\section*{Transport and magnetisation currents in local equilibrium}

In a magnetic conductor, a temperature gradient can drive a charge current at right angles to itself. To find this current from Bloch bands, one must separate current that passes through the sample from current that circulates inside it. The derivation below makes that separation, obtains the transverse thermoelectric coefficient $\alpha_{xy}$, and reduces it to the Mott form at low temperature. It ends with a model film of the kind of the noncollinear antiferromagnet Mn$_3$Sn.

\subsection*{1. Premises and conventions}

The electron charge is $-e$ with $e>0$. The conductor is a crystalline layer in the $xy$ plane, and a film is a stack of identical, electrically decoupled layers. Current densities $\mathbf j$ are therefore sheet densities, in amperes per metre of width. The magnetic order is static and periodic, so Bloch's theorem holds in the magnetic unit cell. No external magnetic field is applied.

Band $n$ has energy $\varepsilon_n(\mathbf k)$ and cell-periodic states $|u_n\rangle$. Its Berry curvature points along $z$:
\begin{equation}
\Omega_n=\partial_{k_x}A_y-\partial_{k_y}A_x,\qquad
\mathbf A=i\langle u_n|\nabla_{\mathbf k}u_n\rangle .
\label{eq:curv}
\end{equation}
The sum over states is abbreviated as
\begin{equation}
\int_{\mathbf k}\equiv\sum_n\int_{\mathrm{BZ}}\frac{d^2k}{(2\pi)^2},
\end{equation}
and the band index is dropped under this sign.

A static potential energy $V(\mathbf r)$ acts on the electrons. It contains the electrostatic part $-e\phi$ and the wall that confines electrons to the sample, where $V$ rises until all bands are empty. Everything varies slowly on the scale of a wave packet, and terms of first order in gradients are kept. The semiclassical equations of motion are
\begin{equation}
\hbar\dot{\mathbf k}=-\nabla V,\qquad
\dot{\mathbf r}=\frac{1}{\hbar}\nabla_{\mathbf k}\varepsilon-\dot{\mathbf k}\times\Omega\hat{\mathbf z}
=\frac{1}{\hbar}\nabla_{\mathbf k}\varepsilon+\frac{1}{\hbar}\nabla V\times\Omega\hat{\mathbf z}.
\label{eq:eom}
\end{equation}
The second form of $\dot{\mathbf r}$ follows by inserting $\dot{\mathbf k}$. A temperature gradient exerts no force in these equations; temperature enters through the occupation.

Local equilibrium means that the occupation is a Fermi function with local parameters:
\begin{equation}
f=\frac{1}{e^{\xi/k_BT}+1},\qquad \xi=\varepsilon(\mathbf k)+V(\mathbf r)-\mu(\mathbf r),\qquad T=T(\mathbf r).
\label{eq:f}
\end{equation}
Here $\mu$ is the electrochemical potential, and $\mu_c=\mu-V$ is the chemical potential measured from the local band reference. Departures of the occupation from Eq.~(\ref{eq:f}), which depend on scattering, form a separate contribution and are not included.

\subsection*{2. The local current}

A wave packet carries charge with its centre and also has a magnetic moment $m(\mathbf k)$ along $z$. The moment may include orbital and spin parts. A density of moments produces a current equal to its curl, so
\begin{equation}
\mathbf j_{\mathrm{loc}}=-e\int_{\mathbf k}f\,\dot{\mathbf r}
+\nabla\times\hat{\mathbf z}\int_{\mathbf k}f\,m .
\label{eq:jloc1}
\end{equation}

The band velocity drops out of the first term. At fixed $\mathbf r$, $f$ depends on $\mathbf k$ through $\varepsilon$ alone. Hence $f\nabla_{\mathbf k}\varepsilon$ is the $\mathbf k$-gradient of a function of $\varepsilon$. That function is periodic over the Brillouin zone, and the integral of its gradient vanishes. With Eq.~(\ref{eq:eom}) this leaves
\begin{equation}
\mathbf j_{\mathrm{loc}}=-\frac{e}{\hbar}\int_{\mathbf k}f\,\Omega\,\nabla V\times\hat{\mathbf z}
+\nabla\times\hat{\mathbf z}\int_{\mathbf k}f\,m .
\label{eq:jloc}
\end{equation}
Where $V$ is constant, the first term is zero even if $T$ varies. The temperature gradient has not yet produced a transverse flow of packet centres in the interior.

\subsection*{3. Magnetisation from global equilibrium}

The magnetisation can be found from a state in which no transport occurs. Let $\mu$ and $T$ be uniform while $V$ still varies, and define
\begin{equation}
g=k_BT\ln\left(1+e^{-\xi/k_BT}\right).
\label{eq:g}
\end{equation}
Differentiation gives $\partial g/\partial\xi=-f$. In global equilibrium $\nabla\xi=\nabla V$ at fixed $\mathbf k$, so $\nabla g=-f\nabla V$. The first term of Eq.~(\ref{eq:jloc}) then becomes
\begin{equation}
-\frac{e}{\hbar}\int_{\mathbf k}f\,\Omega\,\nabla V\times\hat{\mathbf z}
=\frac{e}{\hbar}\int_{\mathbf k}\Omega\,\nabla g\times\hat{\mathbf z}
=\nabla\times\hat{\mathbf z}\,\frac{e}{\hbar}\int_{\mathbf k}\Omega\,g ,
\end{equation}
because $\Omega(\mathbf k)$ does not depend on position. The complete equilibrium current is thus a curl, $\mathbf j_{\mathrm{loc}}=\nabla\times(M\hat{\mathbf z})$, with
\begin{equation}
M=\int_{\mathbf k}f\,m+\frac{e}{\hbar}\int_{\mathbf k}\Omega\,k_BT\ln\left(1+e^{-\xi/k_BT}\right).
\label{eq:M}
\end{equation}

This identification has no free constant. Two choices of $M$ with the same curl differ by a position-independent constant in the plane. Outside the sample the bands are empty and $M=0$, which sets the constant to zero. The second term of Eq.~(\ref{eq:M}) is the Berry term. It represents circulating current produced by the anomalous velocity at the wall.

Equation~(\ref{eq:M}) makes $M$ a function of $\mu_c=\mu-V$ and $T$. The local-equilibrium premise now extends this function to slowly varying fields: $M(\mathbf r)$ is Eq.~(\ref{eq:M}) evaluated with the local $\mu_c$ and $T$.

\subsection*{4. Subtracting the circulation}

Define the transport current by
\begin{equation}
\mathbf j_{\mathrm{tr}}=\mathbf j_{\mathrm{loc}}-\nabla\times(M\hat{\mathbf z}).
\label{eq:def}
\end{equation}
The subtraction leaves the current through the sample unchanged. Take a line along $y$ that starts and ends outside the sample. The subtracted part contributes
\begin{equation}
\int dy\,\left[\nabla\times(M\hat{\mathbf z})\right]_x=\int dy\,\frac{\partial M}{\partial y}=0,
\end{equation}
since $M$ vanishes at both ends. An ammeter in series with the sample therefore reads the same total from $\mathbf j_{\mathrm{loc}}$ and from $\mathbf j_{\mathrm{tr}}$. In global equilibrium $\mathbf j_{\mathrm{tr}}$ vanishes at every point.

Now let $\mu$ and $T$ vary. The moment terms in Eqs.~(\ref{eq:jloc}) and (\ref{eq:M}) cancel, leaving
\begin{equation}
\mathbf j_{\mathrm{tr}}=-\frac{e}{\hbar}\int_{\mathbf k}\Omega\left(f\nabla V+\nabla g\right)\times\hat{\mathbf z}.
\label{eq:jtr1}
\end{equation}
The gradient of $g$ needs its temperature derivative at fixed $\xi$:
\begin{equation}
s\equiv\left(\frac{\partial g}{\partial T}\right)_{\xi}
=k_B\ln\left(1+e^{-\xi/k_BT}\right)+\frac{\xi f}{T}.
\label{eq:s}
\end{equation}
To identify $s$, use $\xi/k_BT=\ln[(1-f)/f]$ and $1+e^{-\xi/k_BT}=1/(1-f)$. Substitution gives
\begin{equation}
s=-k_B\left[f\ln f+(1-f)\ln(1-f)\right],
\label{eq:ent}
\end{equation}
which is the entropy of one fermion state with mean occupation $f$. The full gradient follows from the chain rule:
\begin{equation}
\nabla g=-f\,(\nabla V-\nabla\mu)+s\,\nabla T .
\end{equation}
Inserted into Eq.~(\ref{eq:jtr1}), the terms in $\nabla V$ cancel:
\begin{equation}
\mathbf j_{\mathrm{tr}}=-\frac{e}{\hbar}\int_{\mathbf k}\Omega\left(f\,\nabla\mu+s\,\nabla T\right)\times\hat{\mathbf z}.
\label{eq:jtr}
\end{equation}

\subsection*{5. Einstein relation and coefficients}

With $V=-e\phi$ in the interior and $\mathbf E=-\nabla\phi$, one has $\nabla V=e\mathbf E$, and therefore
\begin{equation}
\nabla\mu=\nabla\mu_c+e\mathbf E .
\label{eq:einstein}
\end{equation}
Equation~(\ref{eq:jtr}) contains this sum and neither part separately. A gradient of chemical potential thus acts as $e\mathbf E$, which is the Einstein relation. In device terms, a doping gradient balanced by a built-in field has $\nabla\mu=0$ and drives no transport current at uniform temperature.

Define the transverse coefficients by
\begin{equation}
j_{\mathrm{tr},x}=\sigma_{xy}\,\frac{1}{e}\frac{\partial\mu}{\partial y}
+\alpha_{xy}\left(-\frac{\partial T}{\partial y}\right).
\label{eq:defcoef}
\end{equation}
The $x$ component of $\mathbf a\times\hat{\mathbf z}$ is $a_y$. Comparison with Eq.~(\ref{eq:jtr}) gives
\begin{equation}
\sigma_{xy}=-\frac{e^2}{\hbar}\int_{\mathbf k}f\,\Omega,\qquad
\alpha_{xy}=\frac{e}{\hbar}\int_{\mathbf k}\Omega\,s .
\label{eq:coef}
\end{equation}
The electrical response weights Berry curvature by occupation, and the thermal response weights it by entropy. Full and empty states have $s=0$, so they do not contribute to $\alpha_{xy}$. The packet moment $m$ has cancelled from both coefficients.

\subsection*{6. An independent count at the edges}

The thermal coefficient can also be found without subtracting anything. Let $\mu$ be uniform and $V=0$ in the interior of a strip. Let the lower edge be at temperature $T_1$ and the upper edge at $T_2$, with $T$ constant within the width of each wall. Integrate the $x$ component of Eq.~(\ref{eq:jloc}) from outside to outside. Its moment term is a derivative with respect to $y$ and integrates to zero.

The first term is nonzero at the two walls. At the upper wall $V$ rises with $y$, and
\begin{equation}
\int dy\,\frac{\partial V}{\partial y}f=\int_0^\infty dV\,f=g(T_2),
\end{equation}
where $g$ is taken at $V=0$. At the lower wall $V$ falls with $y$, which gives $-g(T_1)$. The total current is
\begin{equation}
I_x=-\frac{e}{\hbar}\int_{\mathbf k}\Omega\left[g(T_2)-g(T_1)\right]
=-\int_{T_1}^{T_2}\alpha_{xy}(T)\,dT .
\label{eq:edge}
\end{equation}
The last step uses $\partial g/\partial T=s$ and Eq.~(\ref{eq:coef}). Integrating $j_{\mathrm{tr},x}=-\alpha_{xy}\,\partial T/\partial y$ across the strip gives the same result. In the local description, the net current is the imbalance between a warm edge and a cold edge. In the transport description, the same current is assigned to the interior.

\subsection*{7. Low temperature: the Mott form}

Set $V=0$ in the interior. Let $\sigma_0(\varepsilon)$ be the zero-temperature Hall conductivity when the chemical potential equals $\varepsilon$:
\begin{equation}
\sigma_0(\varepsilon)=-\frac{e^2}{\hbar}\int_{\mathbf k}\Theta\left(\varepsilon-\varepsilon(\mathbf k)\right)\Omega .
\end{equation}
Its derivative is $-(e^2/\hbar)$ times the Berry curvature per unit energy. Sorting the states in $\alpha_{xy}$ by energy therefore yields
\begin{equation}
\alpha_{xy}=-\frac{1}{e}\int d\varepsilon\,\frac{d\sigma_0}{d\varepsilon}\,s(\varepsilon-\mu).
\label{eq:mottint}
\end{equation}
The entropy is a peak centred at $\mu$ with a width set by $k_BT$. To find its area, differentiate Eq.~(\ref{eq:s}) to obtain $ds/d\varepsilon=[(\varepsilon-\mu)/T]\,df/d\varepsilon$, and integrate by parts:
\begin{equation}
\int d\varepsilon\,s=\frac{1}{T}\int d\varepsilon\,(\varepsilon-\mu)^2\left(-\frac{df}{d\varepsilon}\right)
=\frac{\pi^2k_B^2T}{3}.
\label{eq:area}
\end{equation}
The last equality is the standard Sommerfeld integral. If $d\sigma_0/d\varepsilon$ is continuous at $\mu$, it can be taken outside the peak to leading order in $T$, so
\begin{equation}
\alpha_{xy}=-\frac{\pi^2k_B^2T}{3e}\,\frac{d\sigma_{xy}}{d\mu}.
\label{eq:mott}
\end{equation}

\subsection*{8. Illustration: a noncollinear antiferromagnetic film}

Consider a model film of the kind of Mn$_3$Sn. Its band structure and all its material parameters are assumed, and the results belong to this model. Near the chemical potential each layer is assumed to have one gapped Dirac cone,
\begin{equation}
H=\hbar v\,(k_x\tau_x+k_y\tau_y)+\Delta\,\tau_z,\qquad
\varepsilon_\pm=\pm\sqrt{(\hbar vk)^2+\Delta^2},
\label{eq:dirac}
\end{equation}
where $\tau_i$ are Pauli matrices in the space of the two bands, $v$ is a constant velocity and $\Delta>0$ is half the gap. The cone is extended to all $k$, and the remaining bands are full or empty.

For a two-band state with projector $P=|u\rangle\langle u|$, Eq.~(\ref{eq:curv}) can be written $\Omega=i\,\mathrm{Tr}\,P[\partial_{k_x}P,\partial_{k_y}P]$. For the upper and lower bands $P_\pm=(1\pm H/\varepsilon_+)/2$, and evaluation gives
\begin{equation}
\Omega_\pm=\mp\frac{(\hbar v)^2\Delta}{2\varepsilon_+^3}.
\end{equation}
Use $k\,dk=\varepsilon\,d\varepsilon/(\hbar v)^2$. The velocity cancels, and for $\mu>\Delta$ the occupied curvature of the cone is
\begin{equation}
\int_{\mathbf k}\Omega\,\Theta(\mu-\varepsilon)=\frac{1}{4\pi}-\frac{1}{4\pi}\left(1-\frac{\Delta}{\mu}\right)=\frac{\Delta}{4\pi\mu}.
\end{equation}
The first term comes from the full lower band and the second from the partly filled upper band. Hence
\begin{equation}
\sigma_{xy}=\sigma_b-\frac{e^2}{\hbar}\frac{\Delta}{4\pi\mu},\qquad
\alpha_{xy}=-\frac{\pi e k_B^2T\Delta}{12\hbar\mu^2},
\label{eq:model}
\end{equation}
where $\sigma_b$ is the constant contribution of the other bands. The second formula follows from Eq.~(\ref{eq:mott}). At fixed $T$ and $\Delta$, doubling $\mu$ divides $\alpha_{xy}$ by four.

The entropy formula can be evaluated without the low-temperature step. In the cone, Eq.~(\ref{eq:coef}) becomes
\begin{equation}
\alpha_{xy}=-\frac{e\Delta}{4\pi\hbar}\int_\Delta^\infty\frac{d\varepsilon}{\varepsilon^2}
\left[s(\varepsilon-\mu)-s(-\varepsilon-\mu)\right].
\label{eq:full}
\end{equation}

Take an assumed half gap $\Delta=$ 50 meV and an assumed chemical potential $\mu=$ 150 meV above midgap. The film has an assumed 40 layers at an assumed spacing of 0.5 nm, so it is 20.0 nm thick. Its mean temperature is 100 K, the upper edge is 1 K warmer than the lower edge, and $\mu$ is uniform.

\begin{itemize}
\item The thermal energy $k_BT$ is 8.62 meV.
\item The Mott form in Eq.~(\ref{eq:model}) gives $\alpha_{xy}=$ −1.05 × 10⁻¹⁰ A/K per layer.
\item The entropy integral in Eq.~(\ref{eq:full}) gives −1.11 × 10⁻¹⁰ A/K per layer. Its magnitude is larger than the Mott value by 5.1 percent.
\item Division by the layer spacing gives a volume coefficient of −0.221 A/(K m).
\end{itemize}

The total transverse current is the number of layers times $-\alpha_{xy}(T_2-T_1)$, which is 4.42 nA in the $+x$ direction. Counting the two edge currents with Eq.~(\ref{eq:edge}) gives 4.42 nA. The interior transport current and the edge imbalance are thus two accounts of the same flow, and for a fixed temperature difference its total does not depend on the width of the film.

The chemical potential $\mu$ is varied in the plot of $\alpha_{xy}$ per layer, from just above the band edge upwards, with $T=$ 100 K and $\Delta=$ 50 meV held fixed. Near the band edge the Mott form greatly overestimates the magnitude given by the entropy integral in Eq.~(\ref{eq:full}). Far above the edge the two curves nearly coincide.

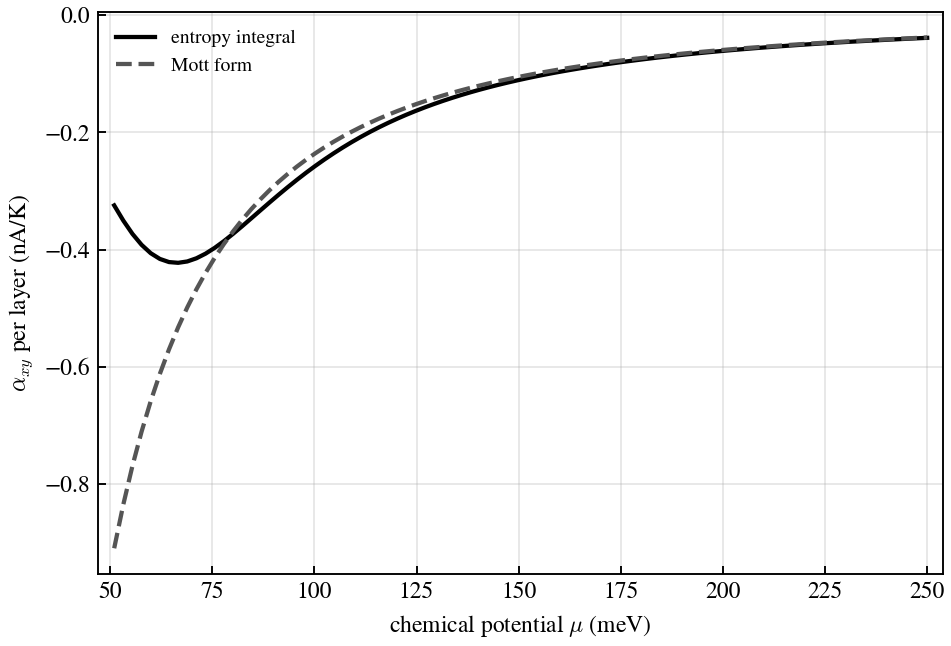

